**Question:** I have a drawing of resistance against reactance for a thin-film capacitor with a resistive lead. Lines are drawn for 10 and 30 MHz, but I want to measure at 20 MHz, where there is only a dot. Can I get the apparent loss tangent from the drawing? And should I pick a lower frequency instead?

**Reply:** Yes to the first, and the same construction answers the second.

The drawing is for a model circuit: a 10 nm hafnium-zirconium-oxide film under a 50 µm square electrode, in series with a 30 Ω lead. The probe pad is left out. Horizontal distance from the left corner is the size of the capacitive reactance, $|X|$, and height is the series resistance. The loss tangent is resistance divided by reactance, so it is the *slope* of a line from the corner. The scale on the right reads that slope for you. It stands at one fixed distance from the corner, so the height at which a line reaches it depends only on how steep the line is. The dashed parts are there just to carry the lines that far.

Notice that frequency runs backwards. A capacitor's reactance is $1/(\omega C)$, with $\omega = 2\pi f$ and $C$ the capacitance, so a higher frequency puts the dot closer to the corner. All three blue dots lie on one line because the model gives the film the same loss tangent, 0.02, at each frequency.

Now look at the tops of the two orange bars. The left one is slightly lower, so the total resistance at 30 MHz is *smaller* than at 10 MHz. Yet the line through it is much the steeper of the two. The lead adds the same height each time, but at 30 MHz that height stands on a shorter base.

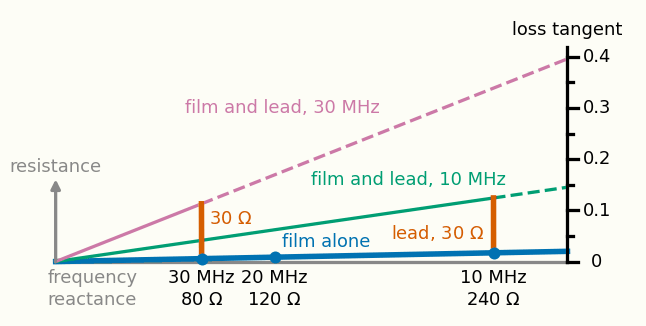

**Your 20 MHz case**

1. Mark the length of an orange bar on the edge of a piece of paper.
2. Stand that length on the middle blue dot.
3. Lay a ruler from the left corner through the top of your new bar, and continue to the loss-tangent scale.

Before you check the result by arithmetic, look at where your line lands compared with the green and pink ones. It should hit the scale halfway between them, even though the 20 MHz dot is nowhere near halfway between the other two dots.

That midpoint is the scaling law showing itself. With $R$ for the lead resistance,

$$\tan\delta_\text{apparent} \approx \tan\delta_\text{film} + \frac{R}{|X|} \approx \tan\delta_\text{film} + \omega R C .$$

The lead's share is proportional to frequency, so equal steps in frequency give equal steps on the scale. You can test this on the lines already drawn: read the green and pink endpoints, subtract the blue one from each, and compare the remainders. Their ratio should be 3, the ratio of the frequencies. (The lead's inductance is neglected here. It changes the reactance by only about 0.1 Ω even at 30 MHz.)

For 20 MHz the arithmetic is

$$0.02 + \frac{30\ \Omega}{120\ \Omega} = 0.27 .$$

Of that, 0.25 belongs to the lead. You would mostly be measuring a strip of metal.

**Should you go lower?**

Decide how much lead you can tolerate. Suppose its share should be 0.01, half of the film's own loss. That is 25 times less than at 20 MHz, so the frequency must also be 25 times lower:

$$f = \frac{20\ \text{MHz}}{25} = 0.8\ \text{MHz}.$$

The reactance is then 3000 Ω, which would put the dot more than ten times as far from the corner as the loss-tangent scale.

You could instead stay at 20 MHz, measure the lead separately and subtract it. Check what that demands, though. If your lead value is wrong by 1 Ω, the loss tangent is wrong by $1/120 \approx 0.008$, about 40% of what you are after. At 0.8 MHz the same mistake costs only $1/3000 \approx 0.0003$.

So if you are free to choose, go low. If you need the film's loss at 20 MHz itself, because a real film's loss may vary with frequency, you have to know the lead to much better than an ohm, or make it less resistive.

**One to try yourself**

Keep 20 MHz and the same 30 Ω lead, but make a capacitor with half the plate area on the same film. Half the area means half the capacitance. Work out the new reactance, slide the blue dot along its line to that position, and put the orange bar on top. You won't need to draw anything new: the line you want is already there, under a different frequency label. Once you see why, you can use the drawing for any plate size, because with a fixed lead and film loss only the product $fC$ matters.